PROBLEM

Lecturer: Take a model of H₂ with one s function per atom. The symmetry orbitals are g, even under inversion through the bond midpoint, and u, odd under it. Both are real and normalised, and their opposite parity makes them orthogonal. I write

(pq|rs) = ∫∫ p(1) q(1) [e²/(4πε₀r₁₂)] r(2) s(2) dV₁ dV₂,

so every integral is an energy. These are the data, all assumed parameters of the model:

(gg|gg) = J_gg = 18.2 eV
(uu|uu) = J_uu = 19.0 eV
(gg|uu) = J_gu = 18.0 eV
(gu|gu) = K_gu = 4.9 eV
one-electron energies h_g = −34.0 eV and h_u = −13.0 eV
distance between the nuclei R = 0.75 Å

The one-electron energies contain kinetic energy and attraction to both nuclei. The zero of energy is two bare nuclei and two electrons, all at rest and infinitely far apart.

There are four tasks.
(a) Factorise the integrals by Cholesky decomposition with pivots in the order gg, uu, gu. Diagonalise each factor and write the repulsion operator in terms of number operators.
(b) Build the exchange matrix from the factors, find the Hartree-Fock energy, and count the work for N orbitals, o of them doubly occupied.
(c) From the factorised operator, find the lowest energy in the space of the configurations g² and u².
(d) Find how far that lowest electronic energy moves when the second factor is discarded.

Student: You list four integrals. Two orbitals give sixteen index combinations.

Lecturer: Invert both electron positions together. The distance r₁₂ stays the same, and each u in the integral contributes a factor −1. An integral with an odd number of u's therefore equals its own negative and vanishes. Eight combinations remain. Real orbitals let us swap p with q, r with s, and the two pairs with each other. That leaves the four values in the list.

SOLUTION

The operator identity

Student: Before any numbers, why should a two-electron operator be a sum of squares at all?

Lecturer: Start from its definition. With a†_pσ creating an electron of spin σ in orbital p,

V = ½ Σ_pqrs (pq|rs) Σ_στ a†_pσ a†_rτ a_sτ a_qσ.

Define E_pq = Σ_σ a†_pσ a_qσ and multiply two of these:

E_pq E_rs = Σ_στ a†_pσ a_qσ a†_rτ a_sτ.

Now use a_qσ a†_rτ = δ_qr δ_στ − a†_rτ a_qσ. The delta gives δ_qr E_ps. In the other term, exchanging a_qσ and a_sτ turns the minus sign into a plus:

E_pq E_rs = δ_qr E_ps + Σ_στ a†_pσ a†_rτ a_sτ a_qσ.

Hence

V = ½ Σ_pqrs (pq|rs) E_pq E_rs − ½ Σ_pq [Σ_r (pr|rq)] E_pq.

Student: The last term has a single E. You have put a one-electron energy into the repulsion.

Lecturer: It cancels one that the first term contains. The product E_pq E_rs can act twice on the same electron, and the second term removes exactly that part. We shall need this in task (d).

Next, suppose the integrals factorise as

(pq|rs) = Σ_n L(n)_pq L(n)_rs,

with real symmetric matrices L(n). Each has an orthogonal diagonalisation L(n) = U(n) λ(n) U(n)ᵀ. Define rotated orbitals by b†_kσ(n) = Σ_p U_pk(n) a†_pσ and their number operators by N_k(n) = Σ_σ b†_kσ(n) b_kσ(n). Then

Σ_pq L(n)_pq E_pq = Σ_k λ_k(n) Σ_pq U_pk(n) U_qk(n) E_pq = Σ_k λ_k(n) N_k(n).

Insert this twice:

V = ½ Σ_n [Σ_k λ_k(n) N_k(n)]² − ½ Σ_pq [Σ_r (pr|rq)] E_pq.

This is the double factorisation. The first factorisation splits the integral table into matrices L(n), and the second diagonalises each matrix.

Task (a): the factors

Student: Then give me the matrices for H₂.

Lecturer: Arrange the integrals as a table whose rows and columns are the pairs gg, uu, gu, ug:

gg: J_gg, J_gu, 0, 0
uu: J_gu, J_uu, 0, 0
gu: 0, 0, K_gu, K_gu
ug: 0, 0, K_gu, K_gu

A Cholesky step takes the pivot's column, divides it by the square root of the pivot's diagonal element, and subtracts the product of the resulting vector with its own transpose. The pivot gg gives the vector (√J_gg, J_gu/√J_gg, 0, 0). After the subtraction, the block of gg and uu has one nonzero element left, at uu,uu:

d = J_uu − J_gu²/J_gg = 1.20 eV.

It is positive, so the next vector is (0, √d, 0, 0). The pivot gu gives (0, 0, √K_gu, √K_gu), and nothing remains. Written as 2 × 2 matrices in the order g, u, the vectors are

L(1) = [[√J_gg, 0], [0, J_gu/√J_gg]]
L(2) = [[0, 0], [0, √d]]
L(3) = [[0, √K_gu], [√K_gu, 0]]

Student: The first two are already diagonal. Is there anything to diagonalise?

Lecturer: The third. Its eigenvectors are χ₊ = (g + u)/√2 and χ₋ = (g − u)/√2, with eigenvalues +√K_gu and −√K_gu. Inversion changes the sign of u, so it exchanges χ₊ and χ₋. The nonzero eigenvalues, in units of the square root of an electronvolt, are

n = 1, orbital g: 4.27 eV^½
n = 1, orbital u: 4.22 eV^½
n = 2, orbital u: 1.09 eV^½
n = 3, orbital χ₊: 2.21 eV^½
n = 3, orbital χ₋: −2.21 eV^½

The ranks are 2, 1 and 2, so the total retained rank is T = 5.

Student: And the one-body term?

Lecturer: Its matrix is Σ_r (pr|rq). For p = q = g the sum is (gg|gg) + (gu|ug) = J_gg + K_gu. For p = q = u it is J_uu + K_gu. The mixed elements vanish by parity. Therefore

V = ½ [√J_gg N_g + (J_gu/√J_gg) N_u]² + ½ d N_u² + ½ K_gu (N₊ − N₋)² − ½ (J_gg + K_gu) N_g − ½ (J_uu + K_gu) N_u.

The two one-body coefficients, with their factor −½, are −11.6 eV for N_g and −11.9 eV for N_u.

Task (b): exchange and the Hartree-Fock energy

Student: Exchange pairs the indices differently. Does the factorisation still help?

Lecturer: Let C hold the occupied orbitals as columns, and let D = C Cᵀ, which counts each doubly occupied orbital once. The exchange matrix is

X_pq = Σ_rs (pr|sq) D_rs = Σ_n Σ_rs L(n)_pr D_rs L(n)_sq,

or X = Σ_n L(n) D L(n). For g² the matrix D has a single nonzero element, D_gg = 1. The three contributions are

L(1) D L(1) = [[J_gg, 0], [0, 0]]
L(2) D L(2) = 0
L(3) D L(3) = [[0, 0], [0, K_gu]]

So X_gg = 18.2 eV and X_uu = 4.9 eV. The Coulomb matrix Y_pq = Σ_rs (pq|rs) D_rs has Y_gg = J_gg, Y_uu = J_gu and no mixed element.

Student: You have assumed that g is the Hartree-Fock orbital. Who says it solves the equations?

Lecturer: The Fock matrix does. For a closed shell it is F = h + 2Y − X. The mixed element of h vanishes because the one-electron operator is even under inversion. So F is diagonal in g and u, and g is an eigenvector. The orbital energies are

ε_g = h_g + 2J_gg − J_gg = −15.8 eV
ε_u = h_u + 2J_gu − K_gu = 18.1 eV

The occupied orbital is the lower one. The electronic energy of g² is

A = 2h_g + 2Y_gg − X_gg = 2h_g + J_gg = -49.800 eV.

The nuclei add e²/(4πε₀R) = 19.200 eV. The total Hartree-Fock energy is -30.600 eV.

Student: Now the cost. I would like to say that exchange takes N·o·T multiplications, up to a constant factor.

Lecturer: Say which exchange quantity you want. Let ρ_n be the number of nonzero eigenvalues of L(n), and keep just those columns of U(n). First form

Z(n) = U(n)ᵀ C,

which takes N o ρ_n multiplications. Then form the o × o matrix

G(n) = Z(n)ᵀ λ(n) Z(n) = Cᵀ L(n) C.

Scaling by λ(n) takes o ρ_n multiplications and the product takes o² ρ_n. Neither exceeds N o ρ_n, because 1 ≤ o ≤ N. The exchange energy is

−Tr(D X) = −Σ_n Σ_ij G(n)_ij²,

and its squares cost o² for each n, again no more than N o ρ_n. Summed over n, the exchange energy costs of order N·o·T.

Student: A Hartree-Fock iteration needs the matrix, though, not just the energy.

Lecturer: If its action on the occupied orbitals is enough, the order stays the same:

X C = Σ_n U(n) λ(n) Z(n) G(n).

The product Z(n) G(n) costs o² ρ_n, the scaling o ρ_n, and the multiplication by U(n) costs N o ρ_n. If you want all N² elements of X, you can form B(n) = U(n) λ(n) Z(n) and add up B(n) B(n)ᵀ. With M factors, that last step costs M N² o. Since ρ_n ≤ N, we have T ≤ M N, so this assembly costs at least N·o·T.

Student: And for H₂?

Lecturer: N = 2, o = 1 and T = 5. Forming all the Z(n) takes N·o·T = 10 multiplications by this count.

Task (c): the lowest energy

Student: Here is my main objection. Your V contains nothing but number operators. Number operators are diagonal, so g² cannot mix with u². Where has the correlation gone?

Lecturer: Diagonal in which orbitals? N_g and N_u are diagonal in g and u. N₊ and N₋ are diagonal in χ₊ and χ₋. Expand the difference:

N₊ − N₋ = E_gu + E_ug.

This moves electrons between g and u, and it does not commute with N_g. Apply it to |g²⟩ = a†_gα a†_gβ |0⟩. The term E_gu gives zero, because u is empty. The term E_ug gives

a†_uα a†_gβ |0⟩ + a†_gα a†_uβ |0⟩.

Apply the difference again. Moving the u electron back to g gives |g²⟩ from each of the two terms. Moving the g electron up to u gives |u²⟩ from each, with |u²⟩ = a†_uα a†_uβ |0⟩. So

(N₊ − N₋)² |g²⟩ = 2|g²⟩ + 2|u²⟩.

By the same steps, (N₊ − N₋)² |u²⟩ = 2|u²⟩ + 2|g²⟩.

Student: Then the diagonal element of g² contains K_gu. A doubly occupied g should feel J_gg alone.

Lecturer: Add up all the terms, with N_g = 2 and N_u = 0:

⟨g²|V|g²⟩ = ½·4J_gg + ½·2K_gu − (J_gg + K_gu) = J_gg.

The one-body term has removed K_gu and the surplus J_gg. For u²,

⟨u²|V|u²⟩ = ½·4(J_gu²/J_gg + d) + ½·2K_gu − (J_uu + K_gu) = J_uu,

because J_gu²/J_gg + d = J_uu. The coupling comes from the third square:

⟨u²|V|g²⟩ = ½·2K_gu = K_gu.

With B = 2h_u + J_uu = -7.000 eV, the electronic Hamiltonian in this space is [[A, K_gu], [K_gu, B]]. Its lower eigenvalue is

W = (A + B)/2 − √[((B − A)/2)² + K_gu²] = -50.354 eV.

Including the nuclear repulsion, the lowest energy is -31.154 eV. It lies 0.554 eV below the Hartree-Fock energy.

Task (d): discarding a factor

Student: The eigenvalue of L(2) has the smallest magnitude in your list. I would drop ½ d N_u² and keep the rest.

Lecturer: Check that on one electron in u. Repulsion must give it zero energy. With N_u = 1, the term you dropped was worth d/2, and the one-body term still subtracts d/2 to cancel it. Your operator assigns this single electron a repulsion energy of −0.599 eV.

Student: So the one-body term has to change too.

Lecturer: Yes. In terms of the factors, its matrix is

Σ_r (pr|rq) = Σ_n [L(n)²]_pq,

so L(2) contributes −½ d N_u to V. Its complete contribution is

½ d N_u² − ½ d N_u = ½ d N_u (N_u − 1).

This vanishes for N_u = 0 and N_u = 1, and equals d for N_u = 2. If you discard the factor in both places, the sole change in our 2 × 2 matrix is B → B − d. If you discard just the square, u² loses ½ d·4 = 2d, and the change is B → B − 2d.

Student: Neither touches g². Does the lowest energy move at all?

Lecturer: It moves through the coupling. Put the changed B into the formula for W:

L(2) discarded in both places: W = -50.369 eV, lower by 15.5 meV
L(2) discarded in the square alone: W = -50.386 eV, lower by 31.9 meV

The first line answers the task. It is the energy of a model whose integral (uu|uu) has been replaced by J_gu²/J_gg = 17.8 eV, with all other integrals unchanged.

How does the lowering of W depend on the coupling K_gu? The plot shows it for both ways of discarding L(2), with h_g = −34.0 eV, h_u = −13.0 eV, J_gg = 18.2 eV, J_uu = 19.0 eV and J_gu = 18.0 eV held fixed. Both curves start at zero, where g² and u² do not mix, and rise ever more steeply with K_gu; discarding the square alone costs roughly twice as much throughout.

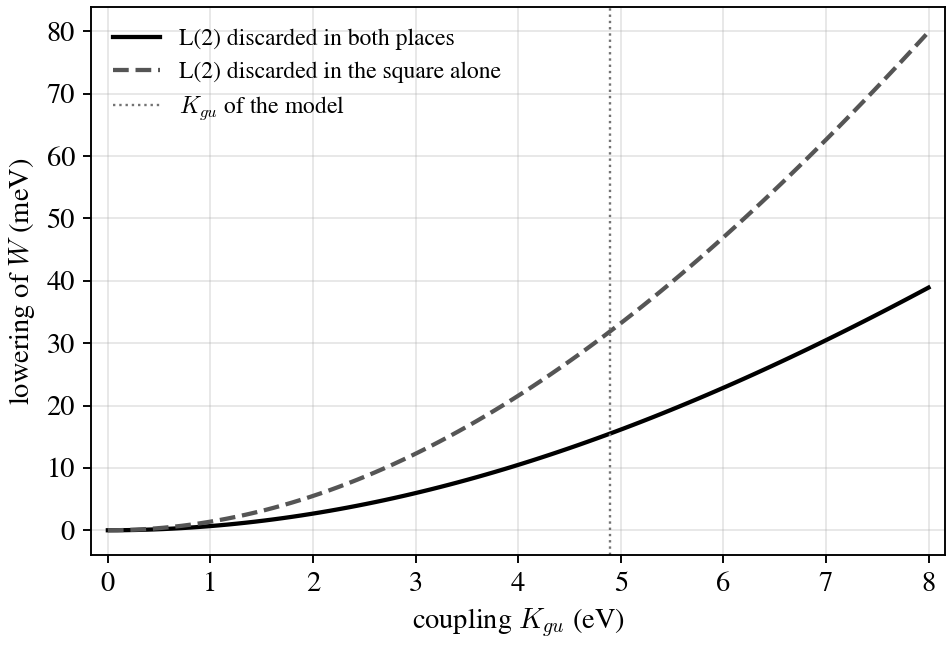

Student: So if I truncate, I compute the one-body correction from the factors I keep.

Lecturer: Then each retained factor contributes ½[Σ_k λ_k(n) N_k(n)]² − ½ Σ_pq [L(n)²]_pq E_pq. On a single electron the first part acts as ½L(n)² and the second as −½L(n)². The sum is zero, whichever factors you retain.

RESULTS

(a) Three factors with total rank 5, and V as the sum of three squares and a one-body term given above.
(b) X_gg = 18.2 eV, X_uu = 4.9 eV, total Hartree-Fock energy -30.600 eV. The exchange energy, and the action of X on the occupied orbitals, cost of order N·o·T.
(c) Lowest total energy -31.154 eV.
(d) Discarding L(2) in both places lowers the lowest electronic energy by 15.5 meV.